# Linear-parabolic undercut of a flat release channel: limits and scaling

## Premises and the law

A germanium release layer lies between a GaAs film and a substrate. Hydrogen peroxide solution removes it from one edge and leaves a flat channel of length $L(t)$, with $L(0)=0$. The premises are:

- The film and the substrate are inert, and the end of the channel is a flat face normal to its length $x$.
- The bath holds the reagent at number density $c_0$ at the mouth, $x=0$.
- The liquid in the channel is at rest, and the reagent moves by diffusion with constant coefficient $D$.
- The end face consumes $k\,c_L$ molecules per area and time, where $c_L$ is the reagent density at $x=L$ and $k$ is a constant velocity.
- Each germanium atom consumes $g$ reagent molecules. With $N$ atoms per volume of the layer, $n=gN$ is the reagent consumed per etched volume.

Since the side walls take up nothing, the density depends on $x$ and $t$ alone. Supply and consumption both scale with the channel height, which therefore cancels.

Let the density profile first be steady at each instant. This is the limit of small $c_0/n$, as shown below. The flux $J$ is then the same at every $x$:

$$J=\frac{D(c_0-c_L)}{L}=k c_L\quad\Rightarrow\quad J=\frac{c_0}{1/k+L/D}.$$

The reaction resistance $1/k$ and the diffusion resistance $L/D$ add. With $n\,dL/dt=J$, integration from $L=0$ gives

$$L^2+\frac{2D}{k}L=\frac{2Dc_0t}{n}.$$

## Dimensional analysis

The full problem contains $L,t,D,k,c_0,n$. Length, time and number of reagent molecules serve as three independent dimensions, so three dimensionless groups remain:

$$\ell=\frac{kL}{D},\qquad \theta=\frac{k^2t}{D},\qquad \varepsilon=\frac{c_0}{n}.$$

Hence $\ell=F(\theta,\varepsilon)$. The steady-profile law contains the last two groups as the product $\tau=\varepsilon\theta$ alone:

$$\ell^2+2\ell=2\tau,\qquad \ell=\sqrt{1+2\tau}-1.$$

The corresponding scales are

$$\Lambda=\frac Dk,\qquad v_0=\frac{kc_0}{n},\qquad T=\frac{\Lambda}{v_0}=\frac{Dn}{k^2c_0},$$

so that $\ell=L/\Lambda$ and $\tau=t/T$. The velocity and the end density fall together:

$$\frac{1}{v_0}\frac{dL}{dt}=\frac{c_L}{c_0}=\frac1{1+\ell}.$$

## Short and long times

For $\tau\ll1$, expansion of the root gives

$$\ell=\tau-\frac{\tau^2}{2}+O(\tau^3),\qquad L\simeq v_0t-\frac{k^3c_0^2t^2}{2Dn^2}.$$

The leading term is independent of $D$. The correction is the first effect of depletion at the end face.

For $\tau\gg1$,

$$\ell=\sqrt{2\tau}-1+\frac{1}{2\sqrt{2\tau}}+O(\tau^{-3/2}).$$

With $P=\sqrt{2Dc_0t/n}$ this reads

$$L\simeq P-\frac Dk+\frac{D^2}{2k^2P}.$$

The leading term is independent of $k$. The reaction leaves a constant offset $-D/k$, which becomes small relative to $P$ but does not vanish as a length.

Both leading terms overestimate the undercut. From $\tau=\ell(1+\ell/2)$,

$$\frac{\tau}{\ell}=1+\frac{\ell}{2},\qquad \frac{\sqrt{2\tau}}{\ell}=\sqrt{1+\frac2\ell}.$$

If the relative excess may be at most $\delta$, the linear form serves for $\ell\le2\delta$, and the square-root form for $\ell\ge2/[\delta(2+\delta)]$.

How far does the undercut fall below the two leading forms as it passes from one to the other? The plot shows $\ell$ from the steady-profile law against $\tau$, together with $\tau$ and $\sqrt{2\tau}$; in these reduced variables no parameter remains to be fixed. The law stays below both forms and is furthest from the lower of them where they cross, at $\tau=2$, where they exceed it by a factor of 1.62.

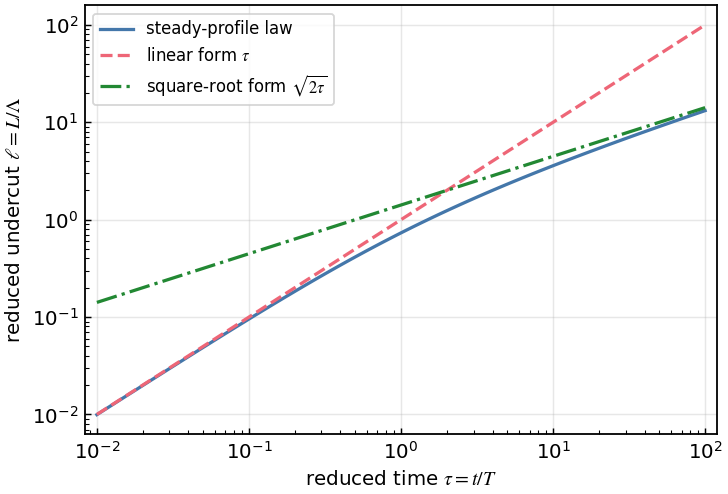

## Each parameter in turn

The relative first correction is $-\tau/2$ on the reaction side and $-1/\sqrt{2\tau}$ on the diffusion side. Varying one parameter with the others fixed gives these powers:

| Varied parameter | Reaction side reached for | $L$ there | Correction there | $L$ on diffusion side | Correction there |
|---|---|---|---|---|---|
| $t$ | small $t$ | $t$ | $t$ | $t^{1/2}$ | $t^{-1/2}$ |
| $k$ | small $k$ | $k$ | $k^2$ | $k^0$ | $k^{-1}$ |
| $D$ | large $D$ | $D^0$ | $D^{-1}$ | $D^{1/2}$ | $D^{1/2}$ |
| $c_0$ | small $c_0$ | $c_0$ | $c_0$ | $c_0^{1/2}$ | $c_0^{-1/2}$ |
| $n$ | large $n$ | $n^{-1}$ | $n^{-1}$ | $n^{-1/2}$ | $n^{1/2}$ |

For $c_0$ and $n$ the diffusion side is an intermediate range. The steady profile requires $\varepsilon\ll1$, while $\tau\gg1$ requires $\varepsilon\gg D/(k^2t)$. Both conditions can hold together if $k^2t/D\gg1$.

Between the limits, the logarithmic sensitivities are

$$p=\frac{\partial\ln L}{\partial\ln t}=\frac{\ell+2}{2(\ell+1)},\qquad
\frac{\partial\ln L}{\partial\ln k}=\frac1{1+\ell},\qquad
\frac{\partial\ln L}{\partial\ln D}=\frac{\ell}{2(1+\ell)}.$$

The sensitivity to $c_0$ is $p$, and that to $n$ is $-p$, because $c_0t/n$ enters as one product. The exponent $p$ falls continuously from 1 to 1/2.

## Where the crossover lies

Three definitions mark different points of the same curve:

1. **Equal resistances.** At $\ell=1$, $\tau=3/2$, the velocity is $v_0/2$ and $p=3/4$, midway between its limits.
2. **Intersection of the leading forms.** The curves $\tau$ and $\sqrt{2\tau}$ meet at $\tau=2$. The law itself gives $\ell=\sqrt5-1$ there.
3. **Equal shares of elapsed time.** The terms $\ell$ and $\ell^2/2$ in $\tau$ are equal at $\ell=2$, $\tau=4$.

With the first definition, the crossover value of each parameter at fixed values of the others is

$$t_\times=\frac{3Dn}{2k^2c_0},\quad
k_\times=\sqrt{\frac{3Dn}{2c_0t}},\quad
D_\times=\frac{2k^2c_0t}{3n},\quad
c_\times=\frac{3Dn}{2k^2t},\quad
n_\times=\frac{2k^2c_0t}{3D}.$$

Diffusion supplies the larger resistance for $t>t_\times$, $k>k_\times$, $D<D_\times$, $c_0>c_\times$ or $n<n_\times$.

## Correction for a finite reagent density

The remaining limit concerns $\varepsilon$ at fixed $\tau$. Let $u=c/c_0$ and $\xi=x/\Lambda$. The time-dependent problem is

$$\varepsilon\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\xi^2},\qquad u(0)=1,\qquad \frac{d\ell}{d\tau}=u(\ell).$$

Diffusion must supply the reaction and also fill the newly opened length with solution of density $c_L$. At the moving end this gives

$$-\frac{\partial u}{\partial\xi}=u+\varepsilon u^2\qquad(\xi=\ell).$$

At $\varepsilon\to0$ the profile is $u_0=1-\xi/(1+\ell)$, which restores the steady-profile law. Write $u=u_0+\varepsilon u_1$ and $s=1+\ell$. Since $d\ell/d\tau=1/s$ at leading order,

$$\frac{\partial^2u_1}{\partial\xi^2}=\frac{\xi}{s^3},\qquad u_1(0)=0,\qquad
-\frac{\partial u_1}{\partial\xi}\bigg|_{\ell}=u_1(\ell)+\frac1{s^2}.$$

The solution is

$$u_1=\frac{\xi^3}{6s^3}-\frac{\xi}{s^4}\left(1+\ell+\frac{\ell^2}{2}+\frac{\ell^3}{6}\right),\qquad
u_1(\ell)=-\frac{s^3-1}{3s^4}.$$

Inverting the velocity to first order in $\varepsilon$ yields

$$\frac{d\tau}{d\ell}=s+\frac{\varepsilon}{3}\left(s-\frac1{s^2}\right),$$

and integration from $\ell=0$ gives

$$\tau=\ell+\frac{\ell^2}{2}+\varepsilon\,\frac{\ell^2(\ell+3)}{6(\ell+1)}+O(\varepsilon^2).$$

The relative delay in reaching a given length is therefore

$$\eta=\frac{\varepsilon}{3}\,\frac{\ell(\ell+3)}{(\ell+1)(\ell+2)}<\frac{\varepsilon}{3}.$$

It starts as $\varepsilon\ell/2$ and tends to $\varepsilon/3$. At fixed time the undercut is shorter by the fraction $p\eta$, to first order in $\varepsilon$.

The diffusion limit $k\to\infty$ provides a separate check. There $c_L=0$, and the time-dependent problem has the solution

$$L=2\lambda\sqrt{Dt},\qquad
c=c_0\left[1-\frac{\operatorname{erf}\!\big(x/(2\sqrt{Dt})\big)}{\operatorname{erf}\lambda}\right].$$

The balance $-D\,\partial c/\partial x=n\,dL/dt$ at $x=L$ requires

$$\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon.$$

For small $\lambda$ the left side is $2\lambda^2(1+2\lambda^2/3+\dots)$. Hence $\lambda^2=(\varepsilon/2)(1-\varepsilon/3+\dots)$ and $L^2=(2Dc_0t/n)(1-\varepsilon/3+\dots)$, in agreement with the limiting delay.

## Numbers for a model germanium layer

The model uses an assumed diffusion coefficient $D$ = 10⁻⁹ m²/s, an assumed reaction velocity $k$ = 10⁻⁶ m/s, an assumed atom density $N$ = 4 × 10²² cm⁻³ and an assumed consumption of $g$ = 2 peroxide molecules per germanium atom. The bath has a given peroxide density $c_0$ = 3 × 10²¹ cm⁻³. All results below belong to this model.

The density ratio is $\varepsilon$ = 0.0375. The scales are $\Lambda$ = 1 mm, $v_0$ = 37.5 nm/s and $T$ = 2.67 × 10⁴ s. Equal resistances are reached at $t_\times$ = 40000 s.

Three undercut lengths show the passage between the regimes. The times follow from the steady-profile law, and the last column gives its first-order delay $\eta$.

| $L$ (mm) | $t$ (s) | $c_L/c_0$ | Exponent $p$ | $\eta$ (%) |
|---|---|---|---|---|
| 0.1 | 2800 | 0.909 | 0.955 | 0.168 |
| 1 | 40000 | 0.500 | 0.750 | 0.833 |
| 10 | 1.60 × 10⁶ | 0.0909 | 0.545 | 1.23 |

For a permitted relative excess $\delta$ = 0.1, the linear form serves up to 0.200 mm and the square-root form from 9.52 mm onward. The first length in the table lies in the linear range, the last in the square-root range, and the middle one in neither.

At a given etching time of 10⁵ s, the reduced time is $\tau$ = 3.75. The successive estimates are:

| Expression | Undercut (mm) |
|---|---|
| $v_0t$ | 3.75 |
| $P$ | 2.74 |
| $P-D/k$ | 1.74 |
| $P-D/k+D^2/(2k^2P)$ | 1.92 |
| Full steady-profile law | 1.92 |

At this time the sensitivities of $L$ are 0.671 to $t$ and $c_0$, 0.343 to $k$ and 0.329 to $D$. The finite reagent density shortens the undercut by 0.692 %, to first order in $\varepsilon$.

The crossover values at the same time are $k_\times$ = 6.32 × 10⁻⁷ m/s, $D_\times$ = 2.50 × 10⁻⁹ m²/s, $c_\times$ = 1.20 × 10²¹ cm⁻³ and $n_\times$ = 2.00 × 10²³ cm⁻³. The model has $k>k_\times$, $D<D_\times$, $c_0>c_\times$ and $n<n_\times$. Each comparison places it on the diffusion side of the crossover.